# Appendix: Axial compliance and the heel strain of a shallow bond loop

## Result and premises

A round wire of radius $r$ is clamped horizontally at both ends of a span $S$. Its centreline has height

$$w_0(x)=a_0(1-\cos kx),\qquad a_0=\frac H2,\quad k=\frac{2\pi}{S},\quad 0\le x\le S .$$

On uniform heating by $\Delta T$ the wire expands relative to its base by the free mismatch strain $e=\Delta\alpha\,\Delta T$, where $\Delta\alpha$ is the expansion coefficient of the wire minus that of the base. The heel bending strain change $\varepsilon_b$ is $r$ times the change of centreline curvature at the clamp. For an inextensible wire,

$$\varepsilon_b^{(0)}=\frac{4re}{H}.$$

The assumption examined here is inextensibility: the wire has no axial strain beyond its free thermal expansion. The other premises are kept:

- The wire is homogeneous and linearly elastic, with Young's modulus $E$, area $A=\pi r^2$ and second moment $I=\pi r^4/4$.
- The loop is free of stress before heating.
- The clamps are rigid, and the base expands uniformly.
- The loop is shallow. Results are of leading order in $H/S$, at fixed $\rho=r/H$.

Free expansion also rescales the loop as a whole. This changes the initial heel curvature $2\pi^2H/S^2$ by a fraction of the order of the thermal strains. Compared with the curvature change $4e/H$, that contribution is of order $(H/S)^2$, so it drops out.

## Where inextensibility enters

Let the heated loop be $w=a(1-\cos kx)$. Its excess length per unit span is

$$\frac1S\int_0^S\frac{w'^2}{2}\,dx=\frac{k^2a^2}{4}.$$

If the wire cannot shorten elastically, the whole mismatch must appear as excess length:

$$\frac{k^2}{4}\left(a^2-a_0^2\right)=e .$$

This is the step that uses inextensibility. To first order in $a-a_0$ it gives $k^2(a-a_0)=2e/a_0=4e/H$. The left side is the change of heel curvature, and multiplication by $r$ gives $\varepsilon_b^{(0)}$.

## The axial force

The clamps hold the expanding wire with a horizontal compressive force $P$. Equilibrium of the shallow loop requires

$$EI\,(w-w_0)''''+P\,w''=0 .$$

The cosine shape satisfies this equation and the clamped end conditions if

$$P=EIk^2\,\frac{a-a_0}{a}.$$

For $a>0$ this force lies below the clamped buckling load $EIk^2$, so the solution is unique. The loop therefore keeps its cosine form when axial compliance is admitted, and its amplitude alone changes.

The axial force equals $P$ to leading order in slope. It shortens the wire by the strain

$$\varepsilon_a=\frac{P}{EA}=\frac{r^2k^2}{4}\,\frac{a-a_0}{a},$$

where $I/A=r^2/4$. Young's modulus has cancelled, because the same modulus governs the bending that produces $P$ and the compression that $P$ produces.

## The corrected bending strain

The mismatch now divides between excess length and elastic shortening:

$$\frac{k^2}{4}\left(a^2-a_0^2\right)+\frac{r^2k^2}{4}\,\frac{a-a_0}{a}=e .$$

To first order in $\delta=a-a_0$,

$$\frac{k^2a_0\delta}{2}\left(1+\frac{r^2}{2a_0^2}\right)=e .$$

With $a_0=H/2$, the bending strain $\varepsilon_b=rk^2\delta$ becomes

$$\boxed{\;\varepsilon_b=\frac{4\rho e}{1+2\rho^2}=\frac{4re}{H}\left(1-\frac{2r^2}{H^2}+\dots\right)\;}$$

The first correction to the bending strain is thus the relative amount $-2(r/H)^2$. It is independent of $S$, since both terms of the length balance carry the same factor $k^2$.

## The strain at the wire surface

The axial strain also adds directly to the bending strain. To first order in $e$ its magnitude is

$$\varepsilon_a=\frac{2\rho^2e}{1+2\rho^2}=\frac{\rho}{2}\,\varepsilon_b .$$

For $e>0$ the heel curvature increases, which compresses the upper surface of the wire and stretches the lower one. With tension positive and free thermal expansion excluded, the surface strain changes are

$$\varepsilon_{\rm up}=-\varepsilon_b\left(1+\frac{\rho}{2}\right),\qquad
\varepsilon_{\rm low}=\varepsilon_b\left(1-\frac{\rho}{2}\right).$$

The surface strain is therefore corrected at first order in $r/H$, whereas the bending strain is corrected at second order.

The ratio $r/H$ is the only parameter left when the magnitudes of the linear strain changes are divided by the inextensible value $4re/H$, as plotted here. The bending strain leaves this value with zero slope, while the two surface strains depart from it linearly in opposite directions. The upper surface strain exceeds the inextensible value up to $r/H=1/4$ and falls below it beyond.

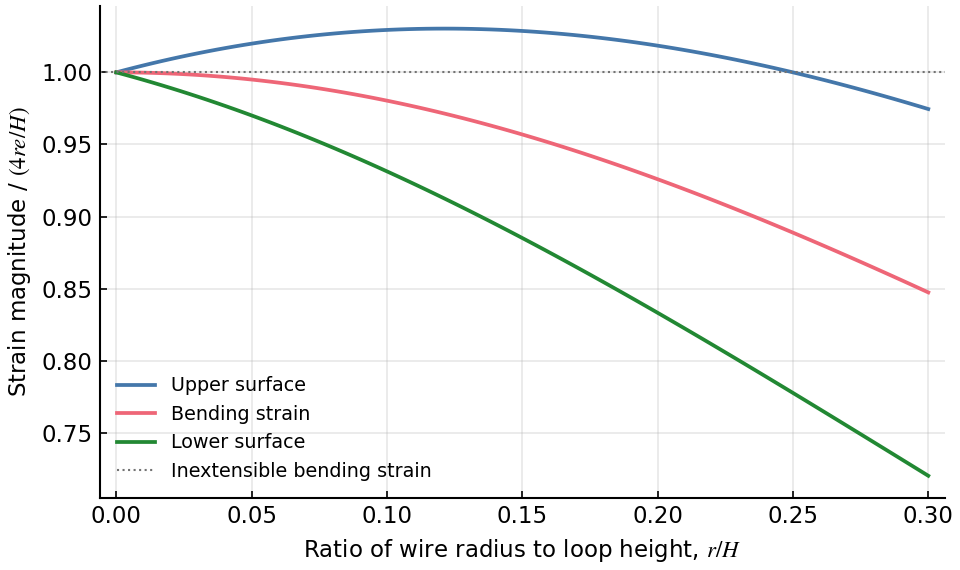

## Finite temperature swing

The linear step in $\delta$ can be dropped too. Let $u=a/a_0$ and

$$q=\frac{4e}{k^2a_0^2}=\frac{4eS^2}{\pi^2H^2}.$$

The length balance then reads

$$u^2-1+4\rho^2\left(1-\frac1u\right)=q,\qquad \varepsilon_b=rk^2a_0(u-1).$$

An inextensible wire has $u_0=\sqrt{1+q}$. Expansion about this value to first order in $\rho^2$ gives

$$u-1=(u_0-1)\left(1-\frac{2\rho^2}{u_0^2}\right).$$

The relative loss of bending strain through axial compliance is now $2\rho^2/u_0^2$, which returns to $2\rho^2$ as $q\to0$.

## Size for an aluminium wire on a SiC diode

The wire has a diameter of 125 µm, so $r$ = 62.5 µm. The loop height is 1 mm and the span 10 mm. One foot stands on the diode and the other on its carrier, at equal height. The diode and carrier are modelled as one base with an assumed expansion coefficient of 5 ppm/K. For aluminium the coefficient is 23.1 ppm/K at 293 K (compiled value, Kaye and Laby Online, NPL), held constant over a rise of 100 K from that temperature.

These inputs give $\rho$ = 0.0625 and $e$ = 1810 ppm. The linear formulas yield the following strain changes for the model.

| Quantity | Strain change (ppm) |
|---|---|
| Bending strain, inextensible wire | 452 |
| Bending strain, compressible wire | 449 |
| Axial compression, magnitude | 14.0 |
| Upper surface, compressible wire | −463 |
| Lower surface, compressible wire | 435 |

Axial compliance lowers the bending strain by 0.775 percent. The axial strain shifts the two surface strains by 3.12 percent of the bending strain, in opposite senses as regards magnitude. The shift exceeds the loss, so the upper surface is strained more than the inextensible formula states.

At the full swing, $q$ = 0.0734. The root of the finite-swing balance gives a bending strain of 441 ppm, and the loss through axial compliance is 0.723 percent. For comparison, replacing the linear step by the square root lowers the inextensible result by 1.77 percent. In this model the finite swing thus matters more to the bending strain than axial compliance does.

These percentages isolate axial compliance and finite swing within the shallow-loop limit. They do not bound the error of that limit at the stated ratio $H/S$.